# Does a thicker membrane lower the interstitial supersaturation under a growing oxide?

I am modelling a thinned float-zone silicon membrane, 20 µm thick. At 1100 °C its front face oxidizes and injects self-interstitials, while its back face is inert and removes them. I want the steady excess at both faces. My parameters are assumed round values for the model:

| Quantity | Assumed value |
|---|---|
| injected flux $g$ | 10¹² cm⁻² s⁻¹ |
| interstitial diffusivity $D_I$ | 10⁻⁵ cm²/s |
| front recombination velocity $s_f$ | 4 × 10⁻³ cm/s |
| back recombination velocity $s_b$ | 10⁻² cm/s |
| equilibrium concentration $C_I^*$ | 10¹⁴ cm⁻³ |

If I double the thickness, I expect the injected interstitials to be diluted, so that the excess falls everywhere. Is that right? And what happens if I instead change the back surface, the diffusivity, the front surface or the injected flux, one at a time?

---

## Answer

Doubling the thickness **raises** the front excess and **lowers** the back excess. In steady state, thickness acts as a resistance between the source and the back sink. Dilution would need a storage term, and the steady balance has none.

### The model and its solution

Let $x$ run from the front face ($x=0$) to the back face ($x=d$), and let $u=C_I-C_I^*$ be the excess, with values $u_f$ and $u_b$ at the two faces. The supersaturation is $S=C_I/C_I^*=1+u/C_I^*$.

The premises are:

- The state is steady, and $d$ is held fixed during oxidation.
- $D_I$ and $C_I^*$ are uniform.
- Interstitials are neither lost nor generated in the bulk.
- Each surface removes interstitials at a rate proportional to its own excess.
- $g$ is the injected flux before front recombination is subtracted, and it does not depend on $u$.

Without bulk loss, $D_I u''=0$. The profile is therefore a straight line, and the same flux crosses every plane:

$$J=\frac{D_I(u_f-u_b)}{d}.$$

At the back, this flux equals the surface loss, $J=s_b u_b$. Hence

$$u_b=\frac{u_f}{1+b},\qquad b=\frac{s_b d}{D_I}.$$

At the front, injection feeds surface loss and the flux into the bulk, $g=s_f u_f+J$. Inserting $J=s_b u_f/(1+b)$ gives

$$u_f=\frac{g(1+b)}{s_f(1+b)+s_b}.$$

For predicting responses, it helps to write the back path as one effective velocity $k$:

$$u_f=\frac{g}{s_f+k},\qquad \frac1k=\frac1{s_b}+\frac d{D_I}.$$

The two terms in $1/k$ are resistances in series: the back surface and the silicon. The share of injected interstitials that leaves through the back is

$$\varphi=\frac Jg=\frac{k}{s_f+k},\qquad\text{so}\qquad u_b=\frac{\varphi g}{s_b}.$$

Your values give $b=$ 2, $k=$ 0.00333 cm/s and $\varphi=$ 0.455. The front excess is 1.36 × 10¹⁴ cm⁻³ and the back excess is 4.55 × 10¹³ cm⁻³. The supersaturations are 2.36 and 1.45. These are results of the model with its assumed parameters.

Each change below starts again from this baseline. A prime marks the value after the change.

### Change 1: double the thickness

**Reasoning.** The silicon resistance $d/D_I$ doubles, while the back-surface resistance $1/s_b$ stays the same. Thus $k$ falls, but to no less than half its value. Less flux escapes through the back, so the front excess must rise until front recombination takes up the difference. The bound on $k$ also bounds the rise:

$$1<\frac{u_f'}{u_f}<\frac{1}{1-\varphi/2}.$$

The upper bound is 1.29 here. The back receives less flux at unchanged $s_b$, so its excess falls.

**Calculation.** With $b'=2b$, the front excess rises by 22.2 % and the back excess falls by 26.7 %.

What about the average? The profile is linear, so the average is $\bar u=(u_f+u_b)/2$. Adding the losses at both surfaces gives

$$s_f u_f+s_b u_b=g.$$

At fixed $g$, $s_f$ and $s_b$, a front rise $\Delta u_f$ therefore comes with a back change $\Delta u_b=-(s_f/s_b)\,\Delta u_f$. If $s_b>s_f$, the back loses less than the front gains, and the average rises with thickness. If $s_b<s_f$, the average falls. If the velocities are equal, it stays at $g/(2s_f)$. In your model $s_b>s_f$, and doubling the thickness raises the average by 10 %. So even the average goes against the dilution argument.

As the membrane thickens, the front excess climbs towards $g/s_f$, the back excess falls towards zero, and their average rises. The curves show these three steady excesses against $d$, with $g$, $D_I$, $s_f$ and $s_b$ held at their baseline values. The vertical lines mark your membrane of 20 µm and one of twice that thickness.

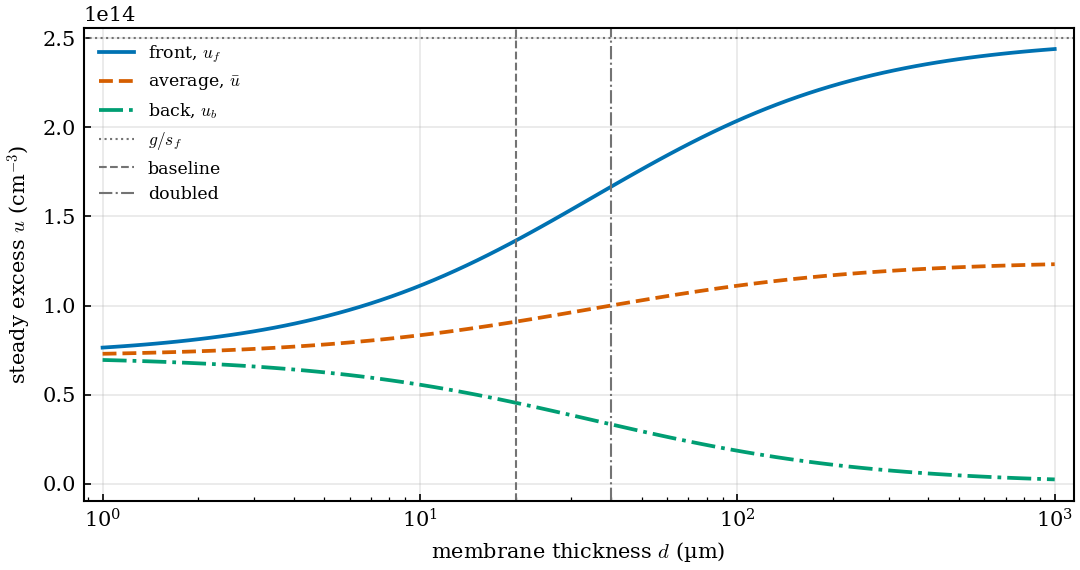

### Change 2: make the back surface a ten times stronger sink

**Reasoning.** The surface resistance $1/s_b$ shrinks, so more flux leaves through the back and the front excess falls. The silicon resistance remains, however, and keeps $k$ below $D_I/d$. However strong the back sink, the front excess stays above

$$u_{f,\min}=\frac{g}{s_f+D_I/d}.$$

This floor is 81.5 % of the baseline front excess. The back excess responds more strongly: in $u_b=\varphi g/s_b$ the denominator grows tenfold, while $\varphi$ rises towards a limit below 1.

**Calculation.** The front excess falls by 16.3 %, and the back excess falls by 88.0 %.

### Change 3: seal the back surface

**Reasoning.** With $s_b=0$ no steady flux can cross the membrane. The profile becomes flat, and front recombination must balance the whole injection:

$$u_f'=u_b'=\frac g{s_f}.$$

The front excess grows by the factor $1/(1-\varphi)$, and the back excess by $(1+b)/(1-\varphi)$.

**Calculation.** These factors are 1.83 at the front and 5.50 at the back.

A membrane of unlimited thickness has the same front excess, $g/s_f$, because its back path also carries no flux in the steady limit. Its back excess tends to zero, whereas that of the sealed membrane is $g/s_f$. A front value alone therefore cannot distinguish a blocked back surface from a very long path.

### Change 4: double the interstitial diffusivity

**Reasoning.** Thickness and diffusivity enter through the ratio $d/D_I$. Doubling $D_I$ thus has the same steady effect as halving $d$. The silicon resistance falls, a larger share reaches the back, and the two excesses move towards each other: the front falls and the back rises. Since $k$ less than doubles, the front keeps more than the fraction $1/(1+\varphi)$ of its excess, which is 0.688 here.

**Calculation.** The front excess falls by 18.5 %, and the back excess rises by 22.2 %.

### Change 5: double the front recombination velocity

**Reasoning.** More interstitials are removed where they are injected, so both excesses fall. Their ratio $u_f/u_b=1+b$ does not contain $s_f$, so they fall by the same factor. That factor is not one half, because the back path still has the same $k$:

$$\frac{u_f'}{u_f}=\frac{u_b'}{u_b}=\frac{s_f+k}{2s_f+k}=\frac1{2-\varphi}.$$

**Calculation.** Both excesses fall by 35.3 %.

### Change 6: double the injected flux

**Reasoning.** The equations are linear in $g$, so both excesses double. The supersaturation does not, because the equilibrium part of $C_I$ is unchanged:

$$\frac{S'}S=2-\frac1S.$$

**Calculation.** The front supersaturation rises from 2.36 to 3.73, a factor of 1.58.

### All changes side by side

| Change from baseline | $u_f'/u_f$ | $u_b'/u_b$ | $S_f'$ | $S_b'$ |
|---|---:|---:|---:|---:|
| none | 1 | 1 | 2.36 | 1.45 |
| $d$ doubled | 1.22 | 0.733 | 2.67 | 1.33 |
| $s_b$ ten times larger | 0.837 | 0.120 | 2.14 | 1.05 |
| back sealed | 1.83 | 5.50 | 3.50 | 3.50 |
| $D_I$ doubled | 0.815 | 1.22 | 2.11 | 1.56 |
| $s_f$ doubled | 0.647 | 0.647 | 1.88 | 1.29 |
| $g$ doubled | 2 | 2 | 3.73 | 1.91 |

### Small changes

For a small fractional change in one parameter, multiply it by the logarithmic derivative of the excess. Differentiating $u_f=g/(s_f+k)$ and $u_b=u_f/(1+b)$ gives:

| Parameter $p$ | $\partial\ln u_f/\partial\ln p$ | $\partial\ln u_b/\partial\ln p$ |
|---|---:|---:|
| $g$ | $1$ | $1$ |
| $s_f$ | $-(1-\varphi)$ | $-(1-\varphi)$ |
| $s_b$ | $-\varphi/(1+b)$ | $-(\varphi+b)/(1+b)$ |
| $d$ | $\varphi b/(1+b)$ | $-(1-\varphi)b/(1+b)$ |
| $D_I$ | $-\varphi b/(1+b)$ | $(1-\varphi)b/(1+b)$ |

For positive parameters, $0<\varphi<1$ and $b>0$, so the signs in this table hold throughout the model.

Take a membrane that is 5 % thicker than planned. The derivatives predict a front rise of 1.52 % and a back fall of 1.82 %. The full formulas give 1.49 % and 1.79 %.

So the direct answer to your question is this: extra thickness shields the front from the back sink. The front excess rises towards $g/s_f$, and the back excess falls towards zero.